Minimum dopant diffusivity under point-defect perturbation

Statement

A dopant that diffuses by means of both self-interstitials (I) and vacancies (V) cannot be slowed without limit by removing one of the two defects while they remain in equilibrium with each other. Let C_I and C_V be the defect concentrations, let an asterisk mark a value in thermal equilibrium, and define the saturation ratios S_I = C_I/C_I* and S_V = C_V/C_V*. Let D be the dopant diffusivity and f, with 0 < f < 1, the fraction of D* carried by interstitials. The diffusivity ratio is

r = D/D* = f S_I + (1 − f) S_V.   (1)

If recombination holds the two defects in local equilibrium,

S_I S_V = 1,   (2)

then r has a single minimum. Its position S_I = S_m and its value r_min are

S_m = √((1 − f)/f),   r_min = 2√(f(1 − f)).   (3)

For f > 1/2 the minimum lies at S_m < 1, on the side of interstitial depletion. An interstitial trap, which is the role given here to carbon in silicon (Si:C), then lowers the diffusivity by at most the factor 1/r_min, whatever its strength. For a model of boron with an assumed f = 0.99, this factor is 5.03.

The result holds under four premises.

(A) The temperature and the Fermi level are uniform and constant, so the charge states of each defect occur in fixed proportions and count as one species. Carbon acts on the dopant through S_I and S_V alone. It leaves f, D*, C_I* and C_V* unchanged.

(B) An unpaired dopant atom is immobile. The dopant moves as dopant–interstitial and dopant–vacancy pairs, which are in local mass-action equilibrium with their constituents. Terms are kept to first order in the paired fraction, and the dopant is dilute enough to leave the defect concentrations unchanged.

(C) S_I and S_V are uniform over the dopant profile. They may depend on time.

(D) Recombination is fast in the sense of Problem 3, so that (2) holds.

Problems 1 to 4 prove the statement. Problems 5 and 6 draw its consequences, Problem 7 gives the bound that replaces it without premise (D), and Problem 8 applies it to boron in Si:C.

Problem 1. The two diffusion channels

Show that premises (A) to (C) give equation (1), and express f through the properties of the pairs.

Solution. Let C_A be the concentration of unpaired dopant. By mass action the pair concentrations are

C_AI = K_I C_I C_A,   C_AV = K_V C_V C_A,

with pairing constants K_I and K_V. The total dopant concentration is therefore

C = C_A (1 + K_I C_I + K_V C_V).

If the pairs have the diffusivities d_I and d_V, the dopant flux along the depth coordinate z is

J = −d_I ∂C_AI/∂z − d_V ∂C_AV/∂z.

By (C) the defect concentrations can be taken outside the derivatives. The flux then has the form J = −D ∂C/∂z, with

D = (d_I K_I C_I + d_V K_V C_V)/(1 + K_I C_I + K_V C_V).

The numerator is already of first order in the pair ratios K_I C_I and K_V C_V, so to that order the denominator is replaced by 1. Inserting C_I = S_I C_I* and C_V = S_V C_V* gives

D = d_I K_I C_I* S_I + d_V K_V C_V* S_V.

In thermal equilibrium S_I = S_V = 1, and so

D* = d_I K_I C_I* + d_V K_V C_V*,   f = d_I K_I C_I*/D*.

Division of D by D* yields (1). The fraction f is defined in equilibrium and stays fixed when the defect concentrations are perturbed.

Problem 2. Steady state with an interstitial trap

Describe the defects in a uniform carbon-containing layer by three processes. Interstitials and vacancies recombine at the rate k C_I C_V per unit volume and are generated in pairs at a rate independent of their concentrations. Each species is exchanged with a reservoir outside the layer, at the net rates (C_I* − C_I)/τ_I and (C_V* − C_V)/τ_V. Carbon, at the concentration N_C, captures interstitials at the rate k_C N_C C_I; it neither releases them nor saturates, and it does not react with vacancies. Define the positive dimensionless numbers

ρ = k C_I* τ_V,   b = C_V* τ_I/(C_I* τ_V),   λ = k_C τ_I N_C.

They measure the recombination rate, the supply of vacancies relative to that of interstitials, and the trap strength. Show that the steady state obeys

S_V = (1 + ρ)/(1 + ρ S_I),   (4)

λ = [(1 − S_I)/S_I] [1 + bρ/(1 + ρ S_I)],   (5)

and that each λ > 0 gives one steady state, with S_I < 1 < S_V.

Solution. In thermal equilibrium generation balances recombination, so the generation rate is k C_I* C_V*. The rate equations are

dC_I/dt = k(C_I* C_V* − C_I C_V) + (C_I* − C_I)/τ_I − k_C N_C C_I,

dC_V/dt = k(C_I* C_V* − C_I C_V) + (C_V* − C_V)/τ_V.

Set both derivatives to zero. Multiply the first equation by τ_I/C_I* and the second by τ_V/C_V*, and use k C_V* τ_I = bρ:

bρ(1 − S_I S_V) + 1 − S_I − λ S_I = 0,

ρ(1 − S_I S_V) + 1 − S_V = 0.

The second equation is linear in S_V, and its solution is (4). From (4),

1 − S_I S_V = (1 − S_I)/(1 + ρ S_I).   (6)

Putting (6) into the first equation and solving for λ gives (5).

For S_I ≥ 1 the right side of (5) is zero or negative, so no solution with λ > 0 lies there. For 0 < S_I < 1 it is a product of two positive, strictly decreasing factors, and it falls from infinity to zero. Each λ > 0 therefore gives one value of S_I, which falls from 1 toward 0 as λ grows. Equation (4) then gives S_V > 1. The trap raises the vacancy concentration without reacting with vacancies, because it removes their recombination partners.

Problem 3. The limit of fast recombination

Show that (2) follows for ρ → ∞ at fixed λ and b, and that in this limit

λ = (1 − S_I)(S_I + b)/S_I²,   (7)

S_I = [1 − b + √((1 − b)² + 4b(1 + λ))]/[2(1 + λ)].   (8)

Solution. The second bracket in (5) exceeds 1. Hence λ > (1 − S_I)/S_I, which is the same as S_I > 1/(1 + λ). The numerator of (6) lies between 0 and 1, and its denominator exceeds ρ/(1 + λ). It follows that

0 < 1 − S_I S_V < (1 + λ)/ρ.

The product S_I S_V thus tends to 1 as ρ → ∞. This limit is the meaning of premise (D). At finite ρ, equation (6) shows that the product differs from 1 by less than 1/(ρ S_I).

Since S_I stays above 1/(1 + λ), the second bracket in (5) tends to 1 + b/S_I, which gives (7). Multiplying (7) by S_I² and collecting powers leads to

(1 + λ) S_I² − (1 − b) S_I − b = 0.

The product of the two roots is −b/(1 + λ), so one is positive and one negative. The positive root is (8). For b = 1 it reduces to S_I = 1/√(1 + λ).

Problem 4. The minimum

Prove (3). Show that the two channels carry equal parts of the diffusivity at the minimum, and find the trap strength that produces it.

Solution. Write S for S_I. With (2), equation (1) becomes

r(S) = f S + (1 − f)/S.   (9)

The product of the two terms is f(1 − f), independent of S. Completing the square gives

r(S) = 2√(f(1 − f)) + [√(f S) − √((1 − f)/S)]².

The square is positive except where f S = (1 − f)/S, that is, at S = √((1 − f)/f) = S_m. There it vanishes and r = 2√(f(1 − f)) = r_min. This proves (3) and shows that the minimum is the global one for S > 0. Because r_min² = 1 − (2f − 1)², the minimum is below 1 for every f other than 1/2.

Since f S_m = (1 − f)/S_m = r_min/2, equation (9) can also be written

r = (r_min/2)(S/S_m + S_m/S) = r_min cosh[ln(S/S_m)].

The ratio is thus symmetric about the minimum on a logarithmic scale of S. Missing S_m by a given factor costs the same in either direction.

The share of the perturbed diffusivity carried by vacancies is

w_V = (1 − f)/(S r) = 1/[1 + (S/S_m)²].   (10)

It equals 1 − f at S = 1 and 1/2 at S = S_m, and it tends to 1 as S → 0. Below S_m the vacancy channel is the larger one, and further depletion adds more to it than it takes from the interstitial channel.

For f > 1/2 one has S_m < 1, so the trap can reach the minimum. By (7) it does so at

λ_m = (1 − S_m)(S_m + b)/S_m².   (11)

The constants b, k_C and τ_I fix the carbon concentration at which the minimum occurs. They do not enter its depth.

Problem 5. The window of suppression

(a) Show that interstitial depletion slows the dopant in the window S_m² < S < 1 if f > 1/2, and that it speeds the dopant up if f ≤ 1/2. (b) Find the values of S that give a prescribed ratio r. (c) Show that reaching a prescribed r < 1 by depletion requires

f ≥ [1 + √(1 − r²)]/2.   (12)

Solution. (a) Subtract 1 from (9) and use 1 − f = f S_m²:

r − 1 = [f S² − S + (1 − f)]/S = f (S − 1)(S − S_m²)/S.

The right side is negative between the roots S = 1 and S = S_m² and positive outside them. For f > 1/2 the second root is below 1, which gives the stated window. At S = S_m² the diffusivity is back at D*, with the contributions of the two channels interchanged, and for smaller S it exceeds D*. For f ≤ 1/2 the second root is at or above 1. Both factors in parentheses are then negative for S < 1, so r > 1.

(b) Equation (9) is the quadratic f S² − r S + (1 − f) = 0. Its roots are

S_± = [r ± √(r² − r_min²)]/(2f).   (13)

They are real for r ≥ r_min, and their product is S_m². A ratio above r_min therefore belongs to two defect states. By (10), interstitials carry the larger share in the state S_+ and vacancies in the state S_−.

(c) By part (a), f must exceed 1/2. By part (b), r² ≥ r_min² = 1 − (2f − 1)². Together these give 2f − 1 ≥ √(1 − r²), which is (12).

Problem 6. The least broadening of a profile

A dopant profile in an unbounded medium has the initial variance σ₀². It is annealed for a time t at constant temperature, while S_I varies with time in any way compatible with premises (A) to (D). Show that its variance then obeys

σ² ≥ σ₀² + 2 r_min D* t.   (14)

Take the profile to decay fast enough at large |z| for the boundary terms in partial integrations to vanish.

Solution. By (C), D depends on time but not on z, and conservation of the dopant gives

∂C/∂t = D(t) ∂²C/∂z².

Integrate this equation over z with the weights 1, z and z². After partial integration the first two integrals show that the dose Q = ∫C dz and the centroid are constant. Put the centroid at z = 0, so that σ² = (1/Q)∫z² C dz. Two partial integrations then give

dσ²/dt = (D/Q) ∫z² (∂²C/∂z²) dz = (2D/Q) ∫C dz = 2D.

With D = r D*, integration over the anneal yields

σ² = σ₀² + 2D* ∫₀ᵗ r(t′) dt′.

By Problem 4, r(t′) ≥ r_min at each instant, and (14) follows. Equality holds when S_I is kept at S_m throughout. No history of the depletion can therefore lengthen the anneal time allowed for a given increase of variance by more than the factor 1/r_min, relative to diffusion with equilibrium defects.

Problem 7. The floor at a finite recombination rate

Drop premise (D), keep the steady state of Problem 2, and let f > 1/2. Show that the greatest lower bound of r over all trap strengths is

r_floor = (1 − f)(1 + ρ)   for ρ ≤ ρ_c,   (15)

r_floor = r_min √(1 + 1/ρ) − f/ρ   for ρ > ρ_c,   (16)

where

ρ_c = [√(1 + 4/S_m²) − 1]/2.   (17)

Show also that r_floor lies below r_min and tends to it as ρ → ∞.

Solution. As λ runs over all positive values, S = S_I runs over the interval 0 < S < 1. Equations (1) and (4) give

r = f S + (1 − f)(1 + ρ)/(1 + ρS),

dr/dS = f − (1 − f) ρ(1 + ρ)/(1 + ρS)².

The derivative increases with S. At S = 0 it equals f − (1 − f)ρ(1 + ρ), which vanishes when ρ(1 + ρ) = 1/S_m². The positive root of this equation is (17).

For ρ ≤ ρ_c the derivative is positive at every S > 0. The ratio then falls steadily as the trap grows stronger, and it approaches the value (15) as S → 0 without reaching it.

For ρ > ρ_c the derivative vanishes where

1 + ρS = S_m √(ρ(1 + ρ)).

The right side exceeds 1 because ρ > ρ_c, and it is less than 1 + ρ because S_m < 1. The stationary point thus lies inside the interval, and it is a minimum. With u = 1 + ρS the ratio reads

r = f u/ρ + (1 − f)(1 + ρ)/u − f/ρ.

The first two terms have the constant product f(1 − f)(1 + 1/ρ). As in Problem 4, their least sum is twice the square root of that product, which gives (16).

To compare with r_min, differentiate (4) at fixed S:

∂S_V/∂ρ = (1 − S)/(1 + ρS)².

This is positive for S < 1, so at fixed S the ratio r rises with ρ toward the value (9). At S = S_m it is therefore below r_min for each finite ρ, and so is the floor. Expanding (16) in 1/ρ, with r_min/2 = f S_m, gives

r_floor = r_min − f(1 − S_m)/ρ + O(1/ρ²),

which tends to r_min. In the opposite limit ρ → 0 the vacancies stay at their equilibrium concentration, and (15) tends to 1 − f. Premise (D) is thus needed for the bound (3).

Problem 8. Boron in Si:C

Model boron as a dopant that obeys premises (A) to (D), and Si:C as the layer of Problem 2. Write λ = N_C/N₀, where N₀ = 1/(k_C τ_I). The assumed parameters are f = 0.99, b = 1, N₀ = 10¹⁶ cm⁻³ and, at the anneal temperature, D* = 10⁻¹⁵ cm²/s. All results below belong to this model.

(a) Find the least diffusivity and the defect state that produces it.

(b) Find the carbon concentration at the minimum, the range in which r stays within 10% of r_min, and the concentration at which the suppression is lost.

(c) A boron profile with σ₀ = 3 nm is annealed for 600 s. Find its width σ without carbon and the least width that carbon allows.

(d) Decide whether a target r = 0.1 can be met, first with premise (D) and then at a finite recombination rate.

Solution. (a) Equation (3) gives

S_m = 0.1005,   r_min = 0.199.

At the minimum the interstitials are depleted to 10.1% of their equilibrium concentration, and the vacancies are supersaturated by S_V = 9.95. Each channel contributes 0.0995 D*, although vacancies carry just 1.0% of the diffusivity in equilibrium. The least diffusivity is 1.99 × 10⁻¹⁶ cm²/s, lower than D* by the factor 5.03.

(b) Equation (11) gives λ_m = 98, so the minimum lies at N_C = 9.80 × 10¹⁷ cm⁻³.

For r = 0.219, which is 10% above the minimum, equation (13) gives S_+ = 0.157 and S_− = 0.0645. By (7) the corresponding range of carbon concentrations runs from 3.98 × 10¹⁷ to 2.39 × 10¹⁸ cm⁻³.

By Problem 5 the suppression is lost at S = S_m² = 0.0101. By (7) this state is reached at N_C = 9.80 × 10¹⁹ cm⁻³.

Equations (8), (2), (9) and (10) give the course of the defect state and of the diffusivity:

N_C (cm⁻³) | S_I | S_V | r | w_V
10¹⁶ | 0.707 | 1.41 | 0.714 | 0.0198
10¹⁷ | 0.302 | 3.32 | 0.332 | 0.100
10¹⁸ | 0.0995 | 10.0 | 0.199 | 0.505
10¹⁹ | 0.0316 | 31.6 | 0.348 | 0.910
2 × 10²⁰ | 0.00707 | 141 | 1.42 | 0.995

The ratio falls over the first three rows and then rises. In the last row the vacancy channel makes the dopant diffuse faster than it does without carbon.

(c) Without carbon r = 1, the variance grows by 2D*t = 120 nm², and the final width is σ = 11.4 nm. With carbon, equation (14) requires a growth of at least 23.9 nm². The final width is thus at least 5.73 nm, for any carbon concentration and any history of the depletion.

(d) The target lies below r_min, so with premise (D) no carbon concentration meets it. By (12) it would require f ≥ 0.9975.

At a finite recombination rate, equation (17) gives ρ_c = 9.46. For four assumed values of ρ, equation (15) in the first row and equation (16) in the others give:

ρ | r_floor | 1/r_floor
1 | 0.0200 | 50
10 | 0.110 | 9.11
100 | 0.190 | 5.26
1000 | 0.198 | 5.05

The floor (15) equals the target at ρ = r/(1 − f) − 1 = 9.0, which is below ρ_c and hence within the range of (15). Since r rises with ρ at fixed S, a sufficiently strong trap meets the target for ρ < 9.0, and no trap meets it for larger ρ. As ρ grows, the floor rises toward r_min. In local recombination equilibrium, carbon-induced interstitial depletion lowers the boron diffusivity of the model to no less than 0.199 D*.

The diffusivity ratio r that follows from (1), (4) and (5) is plotted against the carbon concentration for fast recombination and for three finite values of ρ, with f = 0.99, b = 1 and N₀ = 10¹⁶ cm⁻³. With premise (D) the curve touches r_min at N_C = 9.80 × 10¹⁷ cm⁻³ and climbs back through r = 1 at 9.80 × 10¹⁹ cm⁻³. Slower recombination limits the vacancy supersaturation, so the curve dips slightly below r_min for ρ = 100, levels off near 0.11 for ρ = 10, and falls steadily toward 0.020 for ρ = 1.

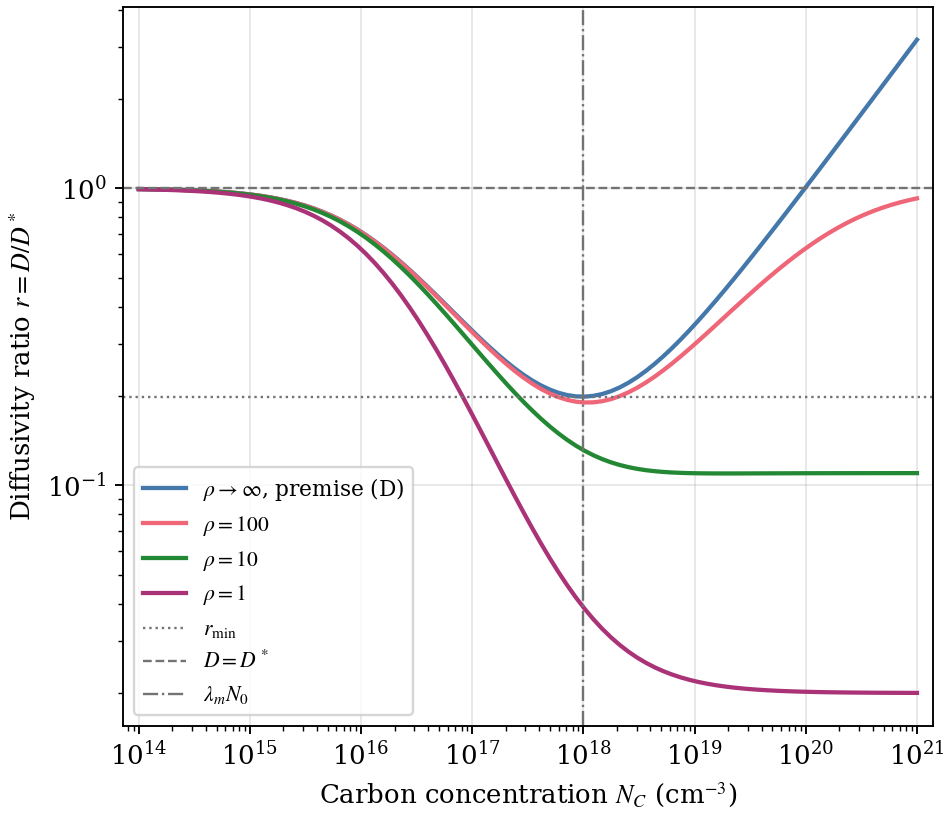

